# The Young–Dupré form of the Bauer growth criterion

## Statement

**Premises.** A film lies on a flat, rigid substrate with which it does not mix. The free energies per area of the film surface, the bare substrate and the interface are constants $\gamma_f>0$, $\gamma_s$ and $\gamma_i$, independent of thickness and orientation. The film is an unstrained continuum of fixed volume at fixed temperature, its edge carries no energy, and no external field acts. States are compared by their free energy $E$, counted from the bare substrate plus the same amount of bulk film material. Edge energy and strain are added one at a time in results 4 and 5.

**Definitions.** The work of adhesion $W$, taken to be positive, is the work per area that separates film from substrate. Separating the film from itself creates two film surfaces and costs the work of cohesion $2\gamma_f$. With the spreading parameter $S$,

$$W=\gamma_f+\gamma_s-\gamma_i,\qquad S=W-2\gamma_f,\qquad w=\frac{W}{2\gamma_f},\qquad \delta=1-w. \tag{1}$$

The contact angle $\theta$ is measured inside the film. The deposit has volume $t$ per substrate area, so that $t$ is its thickness when it lies flat.

**Results.**

1. A flat layer minimises the free energy (Frank–van der Merwe mode) when
$$\gamma_f+\gamma_i\le\gamma_s\quad\Longleftrightarrow\quad W\ge2\gamma_f. \tag{2}$$

2. For $0<W<2\gamma_f$, three-dimensional islands are favoured (Volmer–Weber mode). An island in equilibrium is a spherical cap that obeys the Young–Dupré equation
$$W=\gamma_f(1+\cos\theta),\qquad\text{or}\qquad\cos^2\frac{\theta}{2}=w. \tag{3}$$
The angle reaches zero at $W=2\gamma_f$. For larger $W$, equation (3) has no real solution and $W$ is given by (1).

3. For $0<w<1$, equal islands of number density $n$ lie below the flat layer in free energy when the deposit is thinner than
$$t_\times=\left[\frac{2\delta}{9\pi n(1+2w)}\right]^{1/2}. \tag{4}$$

4. With an energy $\tau>0$ per length of edge, a stationary cap of base radius $a$ has an angle $\theta_a$ given by
$$W=\gamma_f(1+\cos\theta_a)+\frac{\tau}{a}. \tag{5}$$

5. A layer that stores an elastic energy $u$ per volume lies at or below the limit of widely spaced, relaxed islands when
$$W\ge2\gamma_f+ut. \tag{6}$$

## Dimensional analysis

Let the film have free area $A_f$ and contact area $A_c$. Covering the substrate replaces $\gamma_s$ by $\gamma_i$, and $\gamma_i-\gamma_s=\gamma_f-W$, so

$$E=\gamma_fA_f+(\gamma_f-W)A_c. \tag{7}$$

The three surface energies thus enter through two quantities, $\gamma_f$ and $W$. A single island adds its volume $V$. Three quantities built from two dimensions, energy and length, form one dimensionless group, which is $w$. No length can be made from $\gamma_f$ and $W$, so the equilibrium shape is independent of size. Every length of the island is a function of $w$ times

$$R_0=\left(\frac{3V}{4\pi}\right)^{1/3},$$

and its energy is a function of $w$ times the energy of the free sphere, $E_0=4\pi\gamma_fR_0^2$.

An array has $V=t/n$ and brings in the spacing $n^{-1/2}$. Edge energy brings in the length $\ell=\tau/\gamma_f$, and strain the length $\gamma_f/u$. The six quantities $\gamma_f,W,t,n,\tau,u$ form four groups:

| Group | Compares |
|---|---|
| $w$ | adhesion with cohesion |
| $t\sqrt n$ | thickness with island spacing |
| $\ell/R_0$ | edge energy with surface energy |
| $ut/\gamma_f$ | elastic energy with surface energy |

## Proof of the criterion

**The layer.** The two inequalities in (2) are the same by the definition of $W$. The projection of the free surface onto the substrate covers the contact area, so $A_f\ge A_c$ for any shape. On a substrate of area $A\ge A_c$ with periodic boundaries, and for $S\ge0$, equation (7) gives

$$E\ge(2\gamma_f-W)A_c=-SA_c\ge-SA.$$

The flat layer has $A_f=A_c=A$ and attains this bound, which proves result 1.

**The island.** By the isoperimetric theorem, a spherical cap has the least free area at given volume and contact area. A cap of base radius $a$ and height $H$ has

$$A_f=\pi(a^2+H^2),\quad A_c=\pi a^2,\quad V=\frac{\pi}{6}H(3a^2+H^2),\quad\tan\frac{\theta}{2}=\frac Ha.$$

Equation (7) becomes

$$E=\pi\gamma_f\,(H^2+2\delta a^2). \tag{8}$$

At fixed volume $dH/da=-2aH/(a^2+H^2)$. Since $H^2/(a^2+H^2)=\sin^2(\theta/2)$,

$$\left(\frac{dE}{da}\right)_V=4\pi\gamma_fa\left(\delta-\sin^2\frac{\theta}{2}\right). \tag{9}$$

As $a$ grows from zero to infinity at fixed $V$, the angle falls monotonically from $\pi$ to zero. For $\delta\le0$ the derivative is negative throughout, and the cap spreads. For $0<\delta<1$ it changes sign once, from negative to positive, at $\sin^2(\theta/2)=\delta$. This minimum is equation (3).

**Size and energy.** With the radius of curvature $R$, the equilibrium cap has $a=R\sin\theta=2R\sqrt{w\delta}$ and $H=R(1-\cos\theta)=2R\delta$. Substitution gives $V=\tfrac{4\pi}{3}R^3f$ and $E=4\pi\gamma_fR^2f$, where

$$f=\delta^2(1+2w)=1-3w^2+2w^3=\delta^2(3-2\delta).$$

Hence

$$R=R_0f^{-1/3},\qquad E=E_0f^{1/3}=\gamma_f\,(36\pi fV^2)^{1/3}. \tag{10}$$

**Islands against the layer.** Per substrate area, the layer and an array of separate islands with $V=t/n$ have the energies

$$e_L=-S=2\gamma_f\delta,\qquad e_I=\gamma_f\,(36\pi fnt^2)^{1/3}. \tag{11}$$

For $\delta>0$ the first is a positive constant, while the second tends to zero as $n\to0$. At any $t$, sufficiently few and large islands therefore lie below the layer, which completes result 2.

## Weak and strong adhesion

Equation (3) can be written in two ways:

$$\pi-\theta=2\arcsin\sqrt w,\qquad\theta=2\arcsin\sqrt\delta.$$

The series $\arcsin z=z+z^3/6+\dots$, together with binomial expansions of (10), gives the leading terms and first corrections at the two ends of the island regime.

| Quantity | Weak adhesion, $w\to0$ | Near wetting, $\delta\to0^+$ |
|---|---|---|
| $\theta$ | $\pi-2\sqrt w\,(1+w/6)$ | $2\sqrt\delta\,(1+\delta/6)$ |
| $a/R_0$ | $2\sqrt w\,(1-w/2)$ | $2\cdot3^{-1/3}\delta^{-1/6}(1-5\delta/18)$ |
| $H/R_0$ | $2(1-w)$ | $2(\delta/3)^{1/3}(1+2\delta/9)$ |
| $E/E_0$ | $1-w^2+2w^3/3$ | $(3\delta^2)^{1/3}(1-2\delta/9)$ |

At weak adhesion the binding energy $E_0-E\simeq w^2E_0$ is of second order in $W$: the contact area is proportional to $W$, and so is the gain per unit of that area. Near wetting the angle closes as $\delta^{1/2}$ and the height as $\delta^{1/3}$, while the base radius diverges as $\delta^{-1/6}$.

The contact angle falls from 180° without adhesion to zero at $w=1$, where layer growth begins, and it changes most steeply at these two ends. The figure compares equation (3), which depends on $w$ alone, with the two-term forms for $\theta$. Each follows the full curve at its own end and departs from it toward the other, the weak-adhesion form lying above and the near-wetting form below.

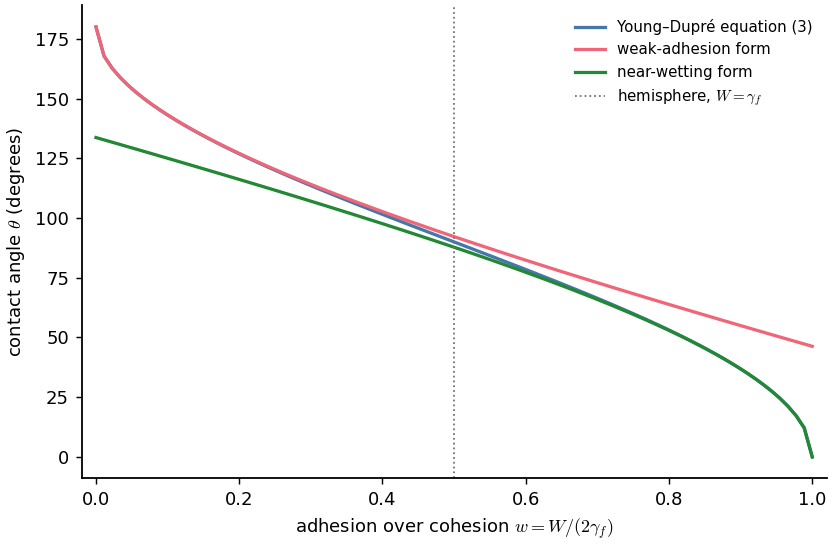

The crossover lies at $w=1/2$, where $W=\gamma_f$ and the island is a hemisphere. For smaller $w$ it overhangs its base. All coefficients of the arcsine series are positive, so the error of each two-term form for $\theta$ grows with its own small parameter. The symmetry $\theta(w)+\theta(1-w)=\pi$ makes the two errors equal at $w=1/2$. Each form, used on its own side, is thus in error by at most 2.2°.

| $w$ | $\theta$ from (3) | Weak-adhesion form | Near-wetting form |
|---|---|---|---|
| 0.1 | 143.1° | 143.2° | 125.0° |
| 0.5 | 90.0° | 92.2° | 87.8° |
| 0.9 | 36.9° | 55.0° | 36.8° |

## Thin and thick deposits

Hold the island density fixed, with $0<w<1$. Setting $e_I=e_L$ in (11) gives $36\pi fnt^2=8\delta^3$, whose solution is (4). The ratio of the two energies is then

$$\frac{e_I}{e_L}=\left(\frac{t}{t_\times}\right)^{2/3}. \tag{12}$$

Islands are lower for $t<t_\times$, and the layer is lower than this array for $t>t_\times$. The limits of (4) are

$$t_\times\sqrt n\simeq\sqrt{\frac{2}{9\pi}}\left(1-\frac{3w}{2}\right)\quad(w\to0),\qquad t_\times\sqrt n\simeq\sqrt{\frac{2\delta}{27\pi}}\left(1+\frac{\delta}{3}\right)\quad(\delta\to0^+).$$

At weak adhesion the crossover thickness is a fixed fraction of the spacing. Near wetting it vanishes as $\delta^{1/2}$.

Equation (12) requires that the islands do not touch. Place them on a square lattice, where they touch when their projections cover the fraction $\pi/4$ of the substrate. With $H^2=a^2\delta/w$ in (8), the condition $nE=2\gamma_f\delta$ gives $n\pi a^2=2w/(1+2w)$ at $t_\times$. The projected radius is $a$ for $w\ge1/2$ and $R$ for $w\le1/2$, so the projected fraction at $t_\times$ is

$$\sigma_\times=\frac{2w}{1+2w}\quad(w\ge\tfrac12),\qquad\sigma_\times=\frac{1}{2\delta(1+2w)}\quad(w\le\tfrac12).$$

It lies between $4/9$, reached at $w=1/4$, and $2/3$, approached as $w\to1$. Both are less than $\pi/4$, so the islands are still separate at the crossover, which completes result 3. The projected fraction grows as $t^{2/3}$, and contact occurs at

$$t_c=x_ct_\times,\qquad x_c=\left(\frac{\pi}{4\sigma_\times}\right)^{3/2}. \tag{13}$$

## Large and small islands

Add to (8) the edge energy $2\pi a\tau$, with constant $\tau>0$, and keep the shape a spherical cap. Equation (9) becomes

$$\left(\frac{dE}{da}\right)_V=4\pi\gamma_fa\left(\delta+\frac{\ell}{2a}-\sin^2\frac{\theta_a}{2}\right). \tag{14}$$

Its zero is equation (5), which is (3) with $w$ replaced by $w-\ell/(2a)$. The shift $\ell/(2a)$ equals $w$ at $a=\tau/W$ and equals $|\delta|$ at $a=\tau/|S|$. These are the two crossover radii.

**Large islands.** For $0<w<1$ and $a$ much larger than both radii, expansion of $\cos\theta_a=\cos\theta-\ell/a$ gives

$$\theta_a\simeq\theta+\frac{\ell}{a\sin\theta}. \tag{15}$$

The Young–Dupré angle is recovered with a correction proportional to $1/a$.

**Intermediate islands near wetting.** For $|\delta|\ll1$ there is a range $\ell\ll a\ll\tau/|S|$ in which the edge term dominates $\sin^2(\theta_a/2)=\delta+\ell/(2a)$. There

$$\theta_a\simeq\sqrt{\frac{2\ell}{a}}\left(1+\frac{\delta a}{\ell}+\frac{\ell}{12a}\right),$$

and the leading term is independent of $\delta$. For $S>0$ and $a>\tau/S$, the derivative (14) is negative at every angle, and the cap spreads as criterion (2) requires.

**Small islands.** For $a<\tau/W$ the sum $\delta+\ell/(2a)$ exceeds one. The derivative (14) is then positive at every angle, so the energy falls as the contact shrinks and no stationary cap exists, whatever the sign of $S$.

## Weak and strong strain

Set $\tau=0$ again. Let the layer be a cubic crystal with (001) orientation, held at the in-plane strain $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$ by the substrate. Take the islands to be fully relaxed and the three surface energies to be unchanged. In linear elasticity the layer has the energy density

$$u=\tfrac12C_{11}(2\varepsilon^2+\varepsilon_{zz}^2)+C_{12}(\varepsilon^2+2\varepsilon\varepsilon_{zz}).$$

The free surface requires $\partial u/\partial\varepsilon_{zz}=0$, so $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$ and

$$u=M\varepsilon^2,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

The energy of the layer per area is now $-S+ut$. That of relaxed islands of any fixed shape tends to zero as $n\to0$, and the comparison gives (6). The surface and elastic terms are equal in magnitude at

$$t_\varepsilon=\frac{|S|}{M\varepsilon^2}.$$

For $t\ll t_\varepsilon$ the unstrained criterion decides this comparison, and strain changes the layer energy by the fraction $t/t_\varepsilon$. For $t>t_\varepsilon$ the layer energy is positive for either sign of $S$, and widely spaced relaxed islands lie below it.

For $S<0$ at fixed $n$, put $x=t/t_\times$ and $\eta=t_\times/t_\varepsilon$. By (12), layer and array have equal energies when

$$x^{2/3}=1+\eta x. \tag{16}$$

**Weak strain.** Iteration of $x=(1+\eta x)^{3/2}$ gives

$$x=1+\tfrac32\eta+\tfrac{21}{8}\eta^2+O(\eta^3),$$

so strain moves the crossover to thicker deposits.

**Strong strain.** Equation (16) reads $\eta=(x^{2/3}-1)/x$. The right side has the derivative $(3-x^{2/3})/(3x^2)$. This is positive up to island contact, because $x_c^{2/3}\le9\pi/16<3$. A crossover before contact therefore exists for $\eta<\eta_c$, where

$$\eta_c=\frac{x_c^{2/3}-1}{x_c}.$$

For $\eta>\eta_c$ the islands lie below the strained layer at every thickness up to $t_c$. Since $\eta\propto\varepsilon^2n^{-1/2}$, the strain $\varepsilon_c$ at which $\eta=\eta_c$ scales as $n^{1/4}$.

## Numbers for a model of Ag on MgO(001)

The model is a metal film on a rigid oxide, with these assumed parameters:

- surface energy $\gamma_f$ = 1.2 J/m²;
- work of adhesion $W$ = 0.5 J/m²;
- island density $n$ = 10¹¹ cm⁻²;
- edge energy $\tau$ = 2 × 10⁻¹⁰ J/m, where it is included;
- layer strain $\varepsilon$ = 3.0 %, where it is included.

The elastic constants are compiled room-temperature values for Ag, listed by Blaschke: $C_{11}$ = 123.99 GPa and $C_{12}$ = 93.67 GPa. They give $M$ = 76.1 GPa. All other results below rest on the assumed parameters and belong to the model.

**Growth mode.** The ratio of adhesion to cohesion is $w$ = 0.208, and $S$ = −1.90 J/m². Wetting would need $W$ of at least 2.4 J/m², so the model forms islands. They lie on the weak-adhesion side, with $\theta$ = 125.7°, against 125.9° from the two-term form. An island has $E/E_0$ = 0.961.

**Thickness.** A deposit with $t$ = 1 nm forms islands with $a$ = 5.24 nm and $H$ = 10.2 nm. Their energy is 0.558 J/m², below the 1.90 J/m² of the unstrained layer. The crossover is at $t_\times$ = 6.29 nm, and the islands touch at $t_c$ = 14.7 nm.

**Edge energy.** The crossover radii are $\tau/W$ = 0.40 nm and $\tau/|S|$ = 0.11 nm. The base radius above is more than ten times either. At that radius, (15) raises the angle by 2.24°, and the full equation (5) raises it by 2.28°.

**Strain.** The energy density is $u$ = 68.5 MJ/m³, which gives $t_\varepsilon$ = 27.7 nm and $\eta$ = 0.227. This is below $\eta_c$ = 0.326, so a crossover precedes contact. The root of (16) puts it at 9.96 nm, against 9.27 nm from the second-order series. For strains above $\varepsilon_c$ = 3.60 %, the islands lie below the layer at every thickness up to contact.